How the band-edge mass and optical strength of a zincblende semiconductor respond to gap, spin-orbit splitting and polarisation

The question

A model zincblende semiconductor has a wide direct gap and a small spin-orbit splitting. Its assumed parameters are a gap Eg = 3.2 eV, a splitting Δ0 = 0.02 eV and a Kane energy E_P = 16 eV. How do its conduction-band mass m_c and its interband momentum matrix elements respond in each of these cases?

1. The gap shrinks by 0.1 eV, with P and Δ0 fixed.
2. The momentum matrix element P is multiplied by 1.05, with Eg and Δ0 fixed.
3. Δ0 rises to 0.2 eV, with P and Eg fixed.
4. Δ0 rises to 0.2 eV, with P fixed and the conduction edge held at a fixed distance from the centroid of the valence bands.
5. The light is polarised along z instead of being averaged over all directions.

The model and its result

The model keeps one s-like conduction orbital S and three p-like valence orbitals X, Y, Z, each with two spin states. Remote bands and the spin-dependent part of the momentum operator are left out. The free-electron mass is m. Define

P = |<S|p_x|X>|, E_P = 2P²/m.

By cubic symmetry, p_y between S and Y and p_z between S and Z give the same value, and the mixed elements such as <S|p_x|Y> vanish.

Spin-orbit coupling sorts the valence states by total angular momentum. With spin quantised along z, one state of each pair is

heavy hole: HH = −(X + iY)↑/√2
light hole: LH = [2Z↑ − (X + iY)↓]/√6
split-off: SO = [Z↑ + (X + iY)↓]/√3

HH and LH lie Δ0/3 above the valence centroid, and SO lies 2Δ0/3 below it. The gap Eg is measured from HH and LH, so the distance from SO to the conduction edge is Eg + Δ0.

For the mass, take a small wavevector k along z. The state S↑ then couples to Z↑, whose weight is 0 in HH, 2/3 in LH and 1/3 in SO. Second-order perturbation theory gives

E_c(k) = Eg + ħ²k²/(2m) + (ħ²k²P²/m²) [ (2/3)/Eg + (1/3)/(Eg + Δ0) ].

Setting this equal to Eg + ħ²k²/(2m_c) yields

m/m_c = 1 + A, A = (E_P/3) [ 2/Eg + 1/(Eg + Δ0) ].

Cubic symmetry makes this quadratic coefficient the same in every direction.

For the optical strength, let e be a real unit polarisation vector at angle θ to z. Take one valence state and sum |e·p_cv|² over the two conduction spins:

HH: P² sin²θ/2
LH: P² (4cos²θ + sin²θ)/6
SO: P²/3

Over all directions, cos²θ averages to 1/3 and sin²θ to 2/3. Each of the three bands therefore has the same average at the edge:

average |e·p_cv|² = P²/3 = m E_P/6.

Prediction by reasoning

Since m_c/m = 1/(1 + A), a small relative change of A changes the mass by

δm_c/m_c ≈ −w δA/A, with w = 1 − m_c/m.

The starting model has m_c/m = 0.1670 and w = 0.833. A larger A means stronger repulsion between the conduction and valence bands, hence a steeper conduction band and a lighter electron. The size estimates below keep the leading order in each change and in Δ0/Eg.

Change 1: smaller gap. Both energy denominators shrink, so A grows and the mass falls. With A ≈ E_P/Eg, the relative fall is w times the relative reduction of the gap. The estimate is −2.60 %. The momentum average contains no energy denominator, so it stays put.

Change 2: larger P. A is proportional to P², so the mass falls. The relative change of A is about twice that of P, which gives an estimate of −8.33 %. The momentum average rises as P².

Change 3: larger Δ0 at fixed gap. The split-off band moves away from the conduction band while HH and LH stay where they are. The second term in the bracket shrinks, so the mass rises. The relative change of A is about −(1/3)δΔ0/Eg, and the estimate is +1.56 %. The composition of the valence states at the edge is set by angular momentum, not by the size of Δ0, so the momentum average stays put.

Change 4: larger Δ0 at fixed centroid. Let C be the distance from the valence centroid to the conduction edge. Then Eg = C − Δ0/3 and Eg + Δ0 = C + 2Δ0/3, so the bracket becomes

2/(C − Δ0/3) + 1/(C + 2Δ0/3) ≈ 3/C + 2Δ0²/(3C³).

The two upper bands approach and the split-off band recedes, and their first-order effects cancel. The derivative of the bracket with respect to Δ0 is

(2/3) [ 1/Eg² − 1/(Eg + Δ0)² ],

which is positive for positive Eg and Δ0. The mass therefore falls, opposite to change 3. The relative change of A is about (2/9) times the change of Δ0², divided by C². The estimate is −0.0713 %. The momentum average again stays put.

Change 5: polarisation along z. HH contains no Z orbital, so its strength drops to zero. The strength of LH doubles from P²/3 to 2P²/3, and that of SO remains P²/3. The mass is a property of the bands without light and does not respond.

Calculation

Inserting the changed parameters into the full mass formula gives the following values. Negative percentages mean a lighter electron.

Start: m_c/m = 0.1670; momentum average divided by m, E_P/6 = 2.67 eV.

Change 1: m_c/m = 0.1626; mass change −2.61 %; E_P/6 = 2.67 eV.

Change 2: m_c/m = 0.1538; mass change −7.87 %; E_P/6 = 2.94 eV.

Change 3: m_c/m = 0.1694; mass change +1.49 %; E_P/6 = 2.67 eV.

Change 4: m_c/m = 0.1668; mass change −0.0698 %; E_P/6 = 2.67 eV.

All four signs agree with the reasoning, and each estimated mass change lies within a tenth of the calculated one.

For change 5, the strengths divided by m follow from setting θ = 0:

HH: from 2.67 eV to 0
LH: from 2.67 eV to 5.33 eV
SO: 2.67 eV before and after

The sum of HH and LH is 2P²/3 at every angle θ. While these two bands are degenerate at the edge, turning the polarisation therefore leaves their combined strength unchanged. The redistribution appears when a perturbation along z separates HH from LH without altering the composition of the states.

What the responses tell an engineer

A lighter electron does not by itself imply a stronger optical matrix element. Changes 1 and 2 both lower the mass, but the momentum average rises in change 2 alone. To infer P from a mass, solve the mass formula for the Kane energy:

E_P = 3(m/m_c − 1) / [ 2/Eg + 1/(Eg + Δ0) ].

The gap and the splitting must belong to the same state of the crystal as the mass. Changes 3 and 4 show why: the same rise of Δ0 makes the electron heavier when the gap is held fixed and lighter when the valence centroid is held fixed.

The two masses part as Δ0 grows from its starting value: the mass rises at fixed gap, but falls at fixed valence centroid, slowly at first. Both curves show m_c/m from the full mass formula with E_P = 16 eV; one holds Eg at 3.2 eV, the other holds the distance C from the valence centroid to the conduction edge at 3.21 eV.

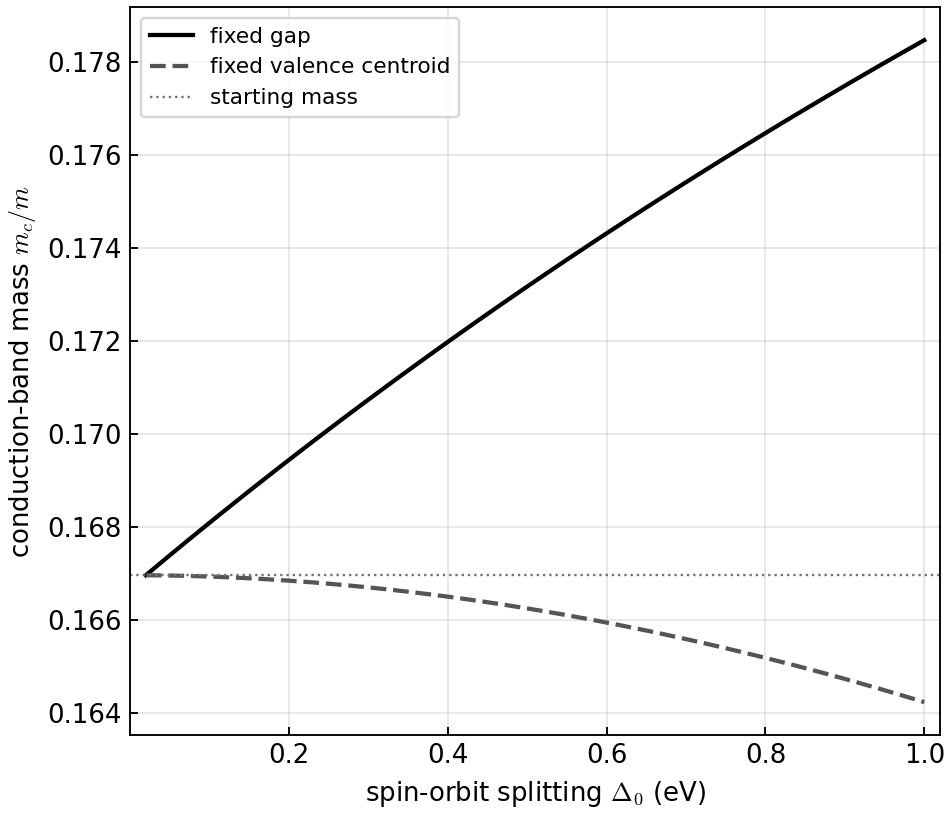

